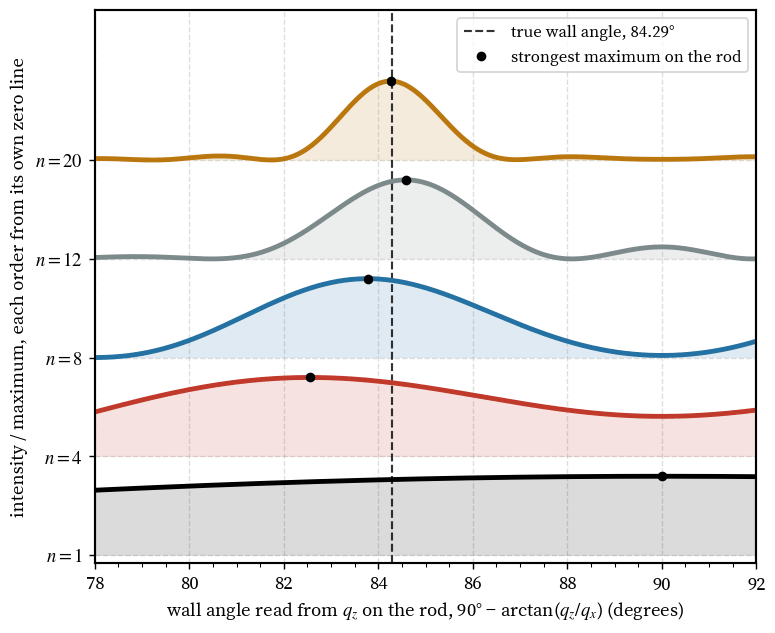

The new curves are in. The model is a grating of identical lines, each 40 nm wide at the bottom, 24 nm at the top and 80 nm tall, repeating every 70 nm. X-rays scatter once, and all edges are perfectly sharp. On diffraction order $n$ the sideways momentum transfer is fixed at $q_x=2\pi n/p$, with $p=70$ nm, and I scan the vertical part $q_z$. Each point of the scan is then converted into the wall angle it would imply.

What strikes me is the width of the humps. The wall is the same in every row, yet the orange hump is far slimmer than the blue one. What is $n$ doing?

**Idea.** A flat wall scatters most strongly when the momentum transfer is perpendicular to it, because then its whole length scatters in phase. Keep $q_x$ fixed and change $q_z$ by $2\pi/h$, with $h$ the line height. The phase now runs through one full turn from the foot of the wall to its top, and the wall's contribution cancels. That step in $q_z$ is the same on every order. But the angle comes from the ratio $q_z/q_x$, so the same step should count for less as $q_x$ grows:

$$\frac{2\pi/h}{q_x}=\frac{p}{hn}=\frac{70}{80\,n}=\frac{0.875}{n}.$$

**Test.** For $n=20$ this is 0.044, or about 2.5° for such small tilts. So the orange curve should come down to its baseline 2.5° either side of the dashed line. I put a ruler on it: yes, both times. For $n=8$ the step is 0.109, about 6.3°, which puts the left-hand touchdown at the very edge of the plot. Blue obliges.

So the order works like a magnification setting. The height fixes the width of the hump in $q_z$, and $n$ decides how many degrees that width costs.

**Now the dots.** Follow them upward from red. They approach the dashed line, but grey has changed sides. Width alone can't do that, since a broad symmetric hump would still have its top in the right place.

There is a second wall, though. It leans the other way, so its hump is centred at the mirror position about 90°, just off the plot at 95.7°. In terms of $q_z/q_x$ the two centres sit at $+0.1$ and $-0.1$, always 0.2 apart. To keep one wall's first zero from reaching beyond the other's centre, I need

$$\frac{0.875}{n}<0.2\quad\Rightarrow\quad n>4.4.$$

Red is just on the wrong side of this. It has a proper maximum and a dip at 90°, so it looks like a separated peak, but check where its dot sits. Black is much further below the limit, and there the two walls have merged into one broad top at 90°: read as an angle, a vertical wall.

Above the limit the walls still overlap through their weak outer ripples. The two waves interfere, and the ripple from one wall tilts the top of the other's hump. Its slope and the relative phase both change with $q_x$, so the push can go either way. That allows grey to land on the opposite side from blue and orange.

**What if the line were different?** Written with symbols, the condition is

$$n>\frac{p}{2hs},$$

where $s=0.1$ is the sideways shift of the wall per unit height. The product $hs$ is the total lean of one wall, here 8 nm. So neither the height nor the angle sets the limit alone. A wall half as tall at the same angle, or equally tall with half the slope $s$, leans only 4 nm, and both need $n>8.75$ at this pitch.

**Price of a high order.** Every row is scaled to its own maximum, which hides how faint the top one is. Along a wall's streak the intensity falls roughly as $1/q_x^2$, so going from $n=4$ to $n=20$ costs a factor of about 25. Blurred edges on a real line would take away still more. For a measurement I'd choose several orders well above 4.4 that still give enough counts, and fit the whole curves, both walls included, so that the sideways push is part of the fit.